A polar molecule in a strong static field swings about the field direction, and its cosine well is often replaced by a parabola. The map tests that replacement for a rigid rotor with dipole $\mu$ and rotational constant $B$ in a field $F$. Black solid curves give the classical turning angles from diagonalized energies of the $M=0$ states, labelled by their zero-field $J$. The dashed and dotted lines mark the parabola's excess as a percentage of the true rise from the well bottom; grey lines give the excess in units of $B$.

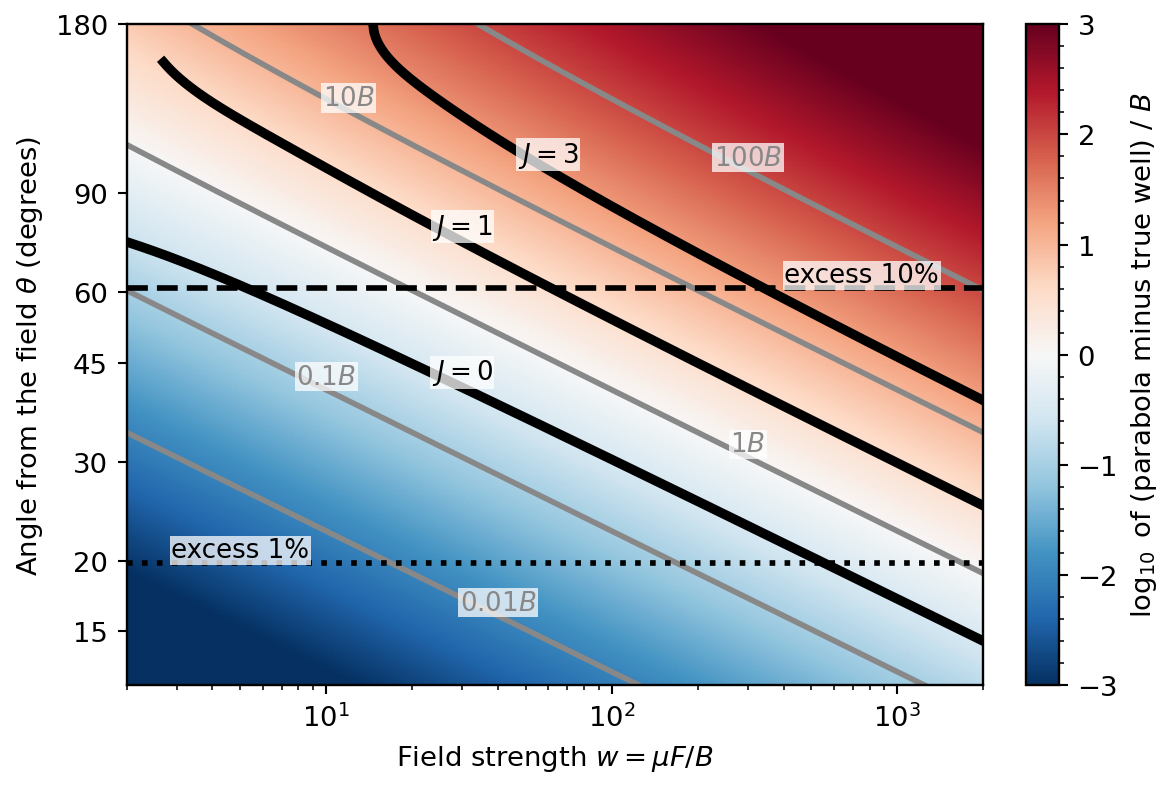

**Exercise**

1. For each state, over what plotted range of $w$ is the excess at most 10% throughout the classically allowed swing?
2. Which of these ranges survive if the excess must also stay below $1B$?
3. For $J=0$, what increase in field takes the excess at the turning angle from 10% to 1%, and what does it do to the excess in units of $B$?

**Solution**

1. The excess grows with angle, so the turning angle decides. Each state qualifies to the right of its crossing with the dashed line: $w\gtrsim5$ for $J=0$, $w\gtrsim60$ for $J=1$ and $w\gtrsim340$ for $J=3$, up to the plot's edge at 2000.

2. Only the $J=0$ range survives. The other two curves stay above the $1B$ line wherever they are drawn.

3. The crossings lie near $w=5$ and $w=550$, so the field must grow about a hundredfold. The excesses are
$$0.10\times5(1-\cos61^\circ)\,B\approx0.26B,$$
$$0.01\times550(1-\cos20^\circ)\,B\approx0.33B.$$
The percentage falls tenfold, but the excess in $B$ does not fall.

The strong-field zero-point energy, $\sqrt{2w}\,B$, explains this. Setting it equal to $w\theta^2B/2$ gives $\theta^4=8/w$, so the leading excess, $w\theta^4B/24$, tends to $B/3$. A stronger field narrows the swing but steepens the well.

These ranges judge the potential, not the full level energy, which also has a kinetic correction. At the highest fields, the neglected polarizability can matter too.